\section{Residual carrier density from Gaussian puddles at a Dirac point}

When the chemical potential lies at the apex of a two-dimensional Dirac cone, a uniform sheet at zero temperature holds no carriers, because all states below the apex are filled and all those above it are empty. A potential that varies along the sheet can move the apex above the chemical potential in some regions and below it in others. The sheet then holds electrons and holes together, even when their average densities are equal. The derivation below gives their densities for a Gaussian potential.

\subsection*{Premises and conventions}

\begin{enumerate}
\item In a uniform sheet the energies are $E=\pm\hbar v|\mathbf k|$, measured from the Dirac point, with degeneracy $g$ for each $\mathbf k$ and each sign. A single spin-nondegenerate cone has $g=1$. The linear dispersion is used at all energies that contribute, and no other bands are included.
\item The sheet is in equilibrium at temperature $T$, with one chemical potential $\mu$ throughout. The electron potential energy $U(\mathbf r)$ shifts the Dirac point locally to the energy $U(\mathbf r)$. The densities at $\mathbf r$ are taken to be those of a uniform sheet whose chemical potential, measured from its Dirac point, is
\begin{equation}
\varepsilon(\mathbf r)=\mu-U(\mathbf r).
\label{eq:local}
\end{equation}
\item $U$ is the total potential energy, screening included. Its values over the area follow the normal distribution
\begin{equation}
P(U)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-U^2/2s^2},\qquad s>0.
\label{eq:gauss}
\end{equation}
The zero of $\mu$ is therefore the mean Dirac-point energy. The standard deviation $s$ is a fixed parameter, independent of $\mu$ and $T$.
\end{enumerate}

Electrons are occupied states above the local Dirac point, with density $n$. Holes are empty states below it, with density $p$. Angle brackets and overbars denote averages over the area, and all densities are per unit area.

\subsection*{Local density of states}

The states of one branch with wave number below $k$ number $g\,\pi k^2/(2\pi)^2=gk^2/4\pi$ per unit area. Setting $k=|E|/\hbar v$ and differentiating with respect to $|E|$ gives
\begin{equation}
D(E)=C|E|,\qquad C=\frac{g}{2\pi\hbar^2v^2}.
\label{eq:dos}
\end{equation}

\subsection*{Local carrier density at finite temperature}

Let $\eta=\varepsilon/k_BT$. The electron density is the integral of $D(E)$ times the Fermi function over $E>0$. The hole density is the integral of $D(E)$ times the probability of an empty state over $E<0$. Replacing $E$ by $-E$ in the second integral turns it into the first with $\eta$ replaced by $-\eta$. With $x=|E|/k_BT$,
\begin{equation}
n=C(k_BT)^2F(\eta),\qquad p=C(k_BT)^2F(-\eta),\qquad
F(\eta)=\int_0^\infty\frac{x\,dx}{e^{x-\eta}+1}.
\label{eq:np}
\end{equation}

The sum $F(\eta)+F(-\eta)$ has a closed form. Since the Fermi factor depends on $x-\eta$, its derivative with respect to $\eta$ is minus its derivative with respect to $x$. Integration by parts, whose boundary terms vanish, gives
\begin{equation}
F'(\eta)=\int_0^\infty\frac{dx}{e^{x-\eta}+1}
=\Bigl[-\ln\bigl(1+e^{\eta-x}\bigr)\Bigr]_0^\infty
=\ln(1+e^\eta).
\label{eq:fprime}
\end{equation}
Hence
\begin{equation}
\frac{d}{d\eta}\bigl[F(\eta)+F(-\eta)\bigr]
=\ln\frac{1+e^\eta}{1+e^{-\eta}}=\eta .
\label{eq:sumderivative}
\end{equation}
The constant of integration is $2F(0)$. Expanding $1/(e^x+1)$ in powers of $e^{-x}$ and integrating term by term,
\begin{equation}
F(0)=\sum_{m=1}^\infty(-1)^{m+1}\int_0^\infty x\,e^{-mx}\,dx
=\sum_{m=1}^\infty\frac{(-1)^{m+1}}{m^2}=\frac{\pi^2}{12}.
\label{eq:fzero}
\end{equation}
Therefore $F(\eta)+F(-\eta)=\eta^2/2+\pi^2/6$, and
\begin{equation}
n+p=\frac{g}{4\pi\hbar^2v^2}
\left[\varepsilon^2+\frac{\pi^2}{3}(k_BT)^2\right].
\label{eq:localsum}
\end{equation}

\subsection*{Average over the potential}

Equation~\eqref{eq:localsum} is quadratic in $\varepsilon$. Its average requires
\begin{equation}
\langle(\mu-U)^2\rangle
=\mu^2-2\mu\langle U\rangle+\langle U^2\rangle=\mu^2+s^2,
\label{eq:moment}
\end{equation}
because $\langle U\rangle=0$ and $\langle U^2\rangle=s^2$. The total carrier density is thus
\begin{equation}
\boxed{\;
\bar n+\bar p=\frac{g}{4\pi\hbar^2v^2}
\left[\mu^2+s^2+\frac{\pi^2}{3}(k_BT)^2\right].\;}
\label{eq:main}
\end{equation}
This step used the mean and variance of $U$ but not the shape of $P(U)$. Under the other premises, \eqref{eq:main} therefore holds for any distribution with zero mean and variance $s^2$.

\subsection*{Neutrality}

Neutrality here means $\bar n=\bar p$. By \eqref{eq:np}, $n-p$ is an odd function of $\varepsilon$. At $\mu=0$ we have $\varepsilon=-U$, and $P(U)$ is even, so the average of $n-p$ vanishes. To see that no other $\mu$ gives neutrality, differentiate using \eqref{eq:fprime}:
\begin{equation}
\frac{d(\bar n-\bar p)}{d\mu}
=Ck_BT\,\bigl\langle\ln(1+e^\eta)+\ln(1+e^{-\eta})\bigr\rangle>0 .
\label{eq:monotone}
\end{equation}
The difference increases steadily with $\mu$ and crosses zero once. Each carrier type then supplies half of \eqref{eq:main}:
\begin{equation}
\bar n=\bar p=\frac{g}{8\pi\hbar^2v^2}
\left[s^2+\frac{\pi^2}{3}(k_BT)^2\right]\qquad(\mu=0).
\label{eq:neutral}
\end{equation}
In the limit $T\to0$ the residual density is
\begin{equation}
\bar n=\bar p=\frac{g\,s^2}{8\pi\hbar^2v^2}.
\label{eq:residual}
\end{equation}
The thermal and puddle terms in \eqref{eq:neutral} are equal at
\begin{equation}
T_\ast=\frac{\sqrt3\,s}{\pi k_B}.
\label{eq:crossover}
\end{equation}

\subsection*{Density of states at the chemical potential}

At energy $\mu$ the local density of states is $C|\mu-U|$. Its average at neutrality is
\begin{equation}
\bar D(0)=C\langle|U|\rangle
=\frac{2C}{\sqrt{2\pi}\,s}\int_0^\infty U e^{-U^2/2s^2}\,dU
=C\sqrt{\frac{2}{\pi}}\,s
=\frac{g\,s}{\sqrt{2\pi}\,\pi\hbar^2v^2},
\label{eq:dosaverage}
\end{equation}
since the integral equals $s^2$. The uniform sheet has zero density of states at this energy; the averaged one is proportional to $s$.

\subsection*{Electrons and holes away from neutrality at zero temperature}

At $T=0$ a region with $\varepsilon>0$ holds electrons of density $C\varepsilon^2/2$ and no holes. A region with $\varepsilon<0$ holds holes of density $C\varepsilon^2/2$ and no electrons. Put $\varepsilon=\mu+st$, where $t=-U/s$ has the standard normal density $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$, and let $a=\mu/s$. Electrons occupy the regions with $t>-a$. Write $\Phi(a)=\tfrac12[1+\operatorname{erf}(a/\sqrt2)]$. Because $\varphi'=-t\varphi$,
\begin{equation}
\int_{-a}^\infty\!\varphi\,dt=\Phi(a),\quad
\int_{-a}^\infty\! t\varphi\,dt=\varphi(a),\quad
\int_{-a}^\infty\! t^2\varphi\,dt=\Phi(a)-a\varphi(a).
\label{eq:partial}
\end{equation}
Inserting these in the average of $C(\mu+st)^2/2$ gives
\begin{equation}
\bar n=\frac{g}{4\pi\hbar^2v^2}
\left[(\mu^2+s^2)\,\Phi\!\left(\frac{\mu}{s}\right)
+\mu s\,\varphi\!\left(\frac{\mu}{s}\right)\right].
\label{eq:electrons}
\end{equation}
Exchanging electrons and holes reverses the sign of $\mu$, so
\begin{equation}
\bar p=\frac{g}{4\pi\hbar^2v^2}
\left[(\mu^2+s^2)\,\Phi\!\left(-\frac{\mu}{s}\right)
-\mu s\,\varphi\!\left(\frac{\mu}{s}\right)\right].
\label{eq:holes}
\end{equation}
Their sum reproduces \eqref{eq:main} at $T=0$, because $\Phi(a)+\Phi(-a)=1$. At $\mu=0$ each reduces to \eqref{eq:residual}. Electron regions then cover half the area, so the mean electron density inside them is $2\bar n$.

\subsection*{Numerical illustration}

Consider a model of a compensated (Bi,Sb)$_2$Te$_3$ surface with one spin-nondegenerate cone, $g=1$. The assumed parameters are $\hbar v=$ 0.26 eV\,nm and $s=$ 20 meV. The densities refer to this one surface.

At neutrality and $T=0$, equation~\eqref{eq:residual} gives $\bar n=\bar p=$ 235 $\mu\mathrm m^{-2}$. Equation~\eqref{eq:dosaverage} gives an averaged density of states of 37.6 $\mathrm{meV}^{-1}\,\mu\mathrm m^{-2}$. The thermal and puddle terms are equal at $T_\ast=$ 128 K. At 100 K, equation~\eqref{eq:neutral} gives $\bar n=\bar p=$ 379 $\mu\mathrm m^{-2}$.

Now let the chemical potential lie 10 meV above the mean Dirac point. At $T=0$, equations~\eqref{eq:electrons} and \eqref{eq:holes} give $\bar n=$ 490 $\mu\mathrm m^{-2}$ and $\bar p=$ 98.7 $\mu\mathrm m^{-2}$. Holes therefore remain in the model although the average Dirac point lies below the chemical potential. At 100 K and the same chemical potential, the total density from \eqref{eq:main} is 876 $\mu\mathrm m^{-2}$.

How do the electron and hole densities change as the chemical potential passes through the mean Dirac point? The plot shows $\bar n$ and $\bar p$ at $T=0$ for $g=1$, $\hbar v=$ 0.26 eV\,nm and $s=$ 20 meV, together with the total density of a uniform sheet. The two curves cross at $\mu=0$, where the uniform sheet is empty, and on either side the minority density falls off gradually instead of vanishing at once.

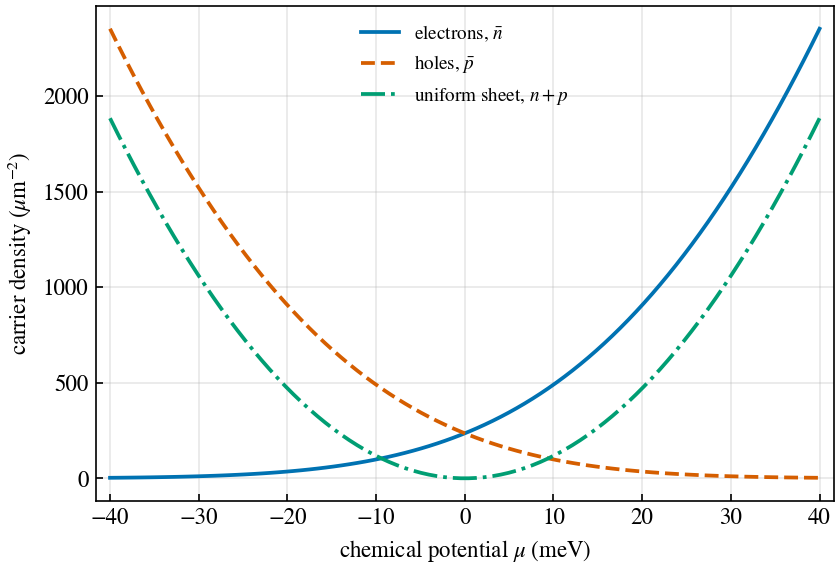

